Dear colleague,

The H₃⁺ ions that reach your floating silicon wafer after the power is switched off have a power-law energy distribution. The fraction of them that strikes with energy below $E$ is

$$F(E)=\left(\frac{E}{E_0}\right)^{p},\qquad p=\frac{3}{2(1+s)},\qquad E_0=\left(s+\tfrac12\right)T_0,\qquad 0\le E\le E_0 .$$

Here $T$ is the electron temperature in energy units, $T_0$ is its value at switch-off, and $sT$ is the potential energy an ion loses between sheath edge and wall. Below I derive the law twice, first from rate balances and then from scaling plus a single energy budget.

## Common ground: what one lost pair costs

The model has these premises.

- H₃⁺ is the sole positive ion, there are no negative ions, and ionization stops at switch-off.
- The electrons stay Maxwellian, with one temperature throughout the reactor.
- Ions start at rest at the bulk potential and fall to the wall without collisions, in fields that change little during the fall.
- Every surface floats, absorbs all arriving charges and emits no electrons.
- Electrons lose energy through wall loss alone. The energy stored in the fields and in the ion flow is neglected.

**The ion.** It enters the sheath at the Bohm speed $u_B=\sqrt{T/M}$, so the presheath has given it $Mu_B^2/2=T/2$. The sheath adds $sT$. The impact energy is therefore

$$E=\left(s+\tfrac12\right)T .$$

**The sheath drop.** At the sheath edge, where the density is $n_s$, I take the electrons moving toward the wall as half of a Maxwellian. Those with $mv^2/2>sT$ along the wall normal get across, and their flux is

$$\Gamma_e=n_s\sqrt{\frac{m}{2\pi T}}\int_{\sqrt{2sT/m}}^{\infty}v\,e^{-mv^2/2T}\,dv=n_s\sqrt{\frac{T}{2\pi m}}\;e^{-s}.$$

A floating surface draws no net current, so $\Gamma_e=n_su_B$ and

$$s=\tfrac12\ln\frac{M}{2\pi m}.$$

Temperature has cancelled, so $s$ keeps its value throughout the afterglow. No property of silicon enters.

**The electron.** Averaged over the same flux, the normal energy at the sheath edge is $(s+1)T$. The barrier takes $sT$ of it, and the two transverse directions contribute $T/2$ each. An electron thus reaches the wall with $2T$ on average. It has also climbed the whole potential drop, which cost it $(s+\tfrac12)T$, the amount the ion gained. Each lost pair therefore removes from the electron gas

$$\varepsilon=2T+\left(s+\tfrac12\right)T=\left(s+\tfrac52\right)T .$$

This exceeds the mean electron energy $\tfrac32T$, so the remaining electrons cool as pairs are lost.

## First derivation: eliminate time from the balances

Let $N$ be the number of electron–ion pairs in the reactor and $\nu$ the loss frequency, which may vary in time. Particle and energy balance read

$$\frac{dN}{dt}=-\nu N,\qquad \frac{d}{dt}\left(\tfrac32NT\right)=-\left(s+\tfrac52\right)T\,\nu N .$$

Expand the left side of the energy balance and insert the particle balance:

$$\tfrac32N\frac{dT}{dt}-\tfrac32T\nu N=-\left(s+\tfrac52\right)T\nu N
\quad\Longrightarrow\quad
\frac{dT}{dt}=-\tfrac23(1+s)\,\nu T .$$

Dividing by the particle balance removes $\nu$:

$$\frac{dT}{T}=\tfrac23(1+s)\frac{dN}{N}
\quad\Longrightarrow\quad
\frac{N}{N_0}=\left(\frac{T}{T_0}\right)^{3/[2(1+s)]}.$$

The temperature falls steadily, and $E$ is proportional to $T$. The ions that will strike below $E$ are therefore those still in the plasma when the temperature reaches $T=E/(s+\tfrac12)$. If the wafer collects a fixed share of all lost ions, their fraction at the wafer is $N/N_0$. Since $T/T_0=E/E_0$, this is the stated law.

## Second derivation: scaling and one energy budget

This route solves no rate equation. Let the density keep its spatial shape and let the sheaths be thin, so that no Debye length enters. Multiply the temperature by $\lambda$. All potential drops grow by $\lambda$ and all speeds by $\sqrt\lambda$, so the same decay runs $\sqrt\lambda$ times faster. Multiplying the number of pairs by a constant multiplies all losses by that constant. An afterglow started at any later moment is thus a rescaled copy of the original one.

Let $G(x)$ be the fraction of pairs left when the temperature has fallen to $xT_0$. At that moment, start the count afresh. When the temperature has fallen by a further factor $y$, a fraction $G(y)$ of the remaining pairs is left. Hence

$$G(xy)=G(x)\,G(y).$$

The temperature cannot level off at a nonzero value $rT_0$. By the scaling, an afterglow restarted at $T<T_0$ would level off at $rT<rT_0$, a contradiction. So $x$ runs from 1 down to 0. Because $G$ is monotonic, $-\ln G$ is a monotonic additive function of $-\ln x$ and must be proportional to it. This gives $G(x)=x^p$ with $p>0$.

One global budget fixes $p$. At switch-off the electrons hold $\tfrac32N_0T_0$. At the end they hold nothing, so all of this has reached the walls. Pairs lost while the temperature lies between $xT_0$ and $(x+dx)T_0$ number $N_0\,p\,x^{p-1}dx$. Each delivers $(s+\tfrac12)xT_0$ with its ion and $2xT_0$ with its electron. The budget is

$$\tfrac32N_0T_0=N_0T_0\left(s+\tfrac52\right)\int_0^1x\,p\,x^{p-1}\,dx
=N_0T_0\left(s+\tfrac52\right)\frac{p}{p+1}.$$

Hence $3(p+1)=(2s+5)p$, and again

$$p=\frac{3}{2(1+s)} .$$

With the wafer's fixed share of the losses and $x=E/E_0$, $G$ is the required $F$.

## Numbers for your wafer

For an H₃⁺ mass of 3.023 amu, the floating condition gives $s=$ 3.39 and $p=$ 0.342. I take an assumed switch-off temperature of 3 eV. The model then gives:

| Quantity | Value |
|---|---|
| Impact energy at switch-off, $E_0$ | 11.7 eV |
| Mean impact energy, $E_0\,p/(p+1)$ | 2.97 eV |
| Median impact energy, $E_0\,2^{-1/p}$ | 1.54 eV |
| Fraction below 2 eV | 0.547 |

The energy density of strikes is $dF/dE=(p/E_0)(E/E_0)^{p-1}$. Since $p<1$ here, it rises toward low energy.

These values count every ion present at switch-off. If the next pulse starts earlier, at impact energy $E_1$, the fraction among the ions that arrived during the off-time is

$$F_{\rm off}(E)=\frac{E^p-E_1^p}{E_0^p-E_1^p},\qquad E_1\le E\le E_0 .$$

To find $E_1$, use a fixed density profile, for which the loss frequency follows the Bohm speed: $\nu=\nu_0\sqrt{T/T_0}$. The cooling equation then integrates to

$$T(t)=\frac{T_0}{\left[1+(1+s)\nu_0t/3\right]^2}.$$

With an assumed $\nu_0$ of 1 × 10⁵ s⁻¹ and an off-time of 2 × 10⁻⁵ s, $E_1$ is 0.757 eV. In that time a fraction 0.607 of the ions has left the plasma. Of those that arrived at the wafer, a fraction 0.255 struck below 2 eV.

The fraction $u$ of ions striking below an energy $E$ runs from 0 to 1 in the plot, which shows that energy for all ions ($F=u$) and for those arriving during the off-time ($F_{\rm off}=u$). The H₃⁺ mass is 3.023 amu, $T_0$ is 3 eV, $\nu_0$ is 1 × 10⁵ s⁻¹ and the off-time is 2 × 10⁻⁵ s. The curve for all ions starts at zero energy and the off-time curve at $E_1$; both end at $E_0$, and they cross the line at 2 eV at fractions of 0.547 and 0.255.

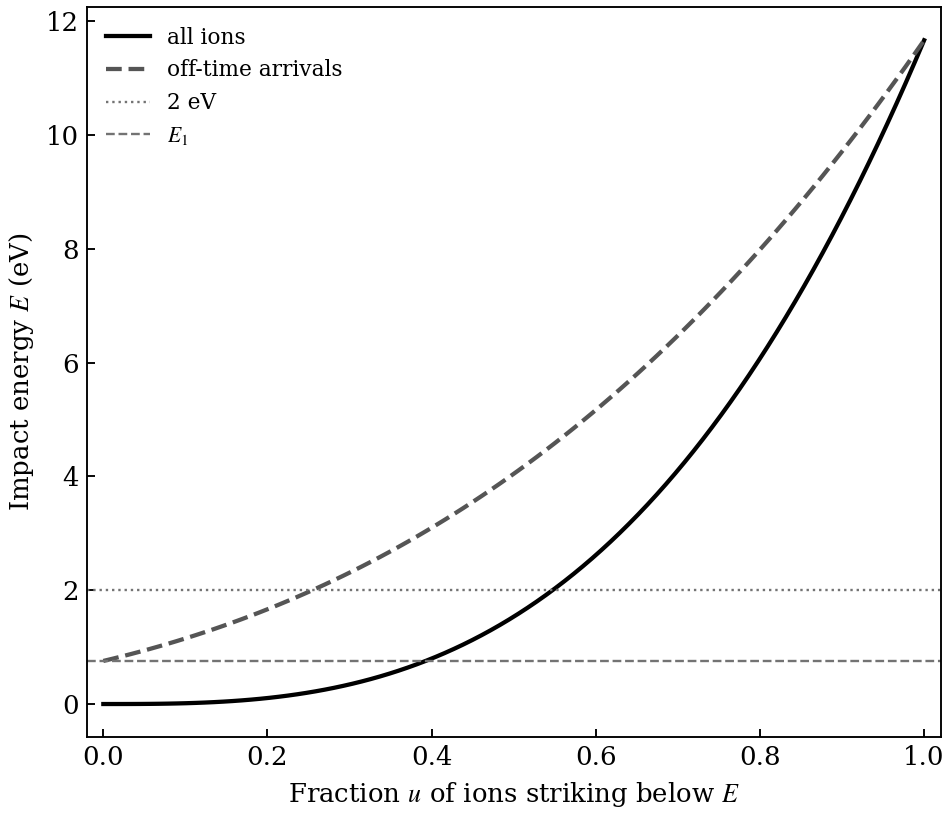

## What each route assumes

Both routes use the premises listed at the start, the fixed wafer share and the cost $(s+\tfrac52)T$ per pair. They are independent in how they turn that cost into a distribution, and an error in the cost itself would pass through both.

**The first route** needs the energy balance at every instant. It needs no law for $\nu$, because $\nu$ cancels. It also survives a sheath drop that varies with temperature: the last integration then becomes

$$\ln\frac{N}{N_0}=-\int_T^{T_0}\frac{3}{2\,[1+s(T')]}\frac{dT'}{T'} ,$$

which is a power law when $s$ is constant.

**The second route** needs the energy balance once, over the complete afterglow. In exchange it needs the scaling property, and therefore a constant $s$, a fixed density profile and thin sheaths. A fixed energy in the loss process, such as an excitation threshold, would break the rescaling on which $G(xy)=G(x)G(y)$ rests.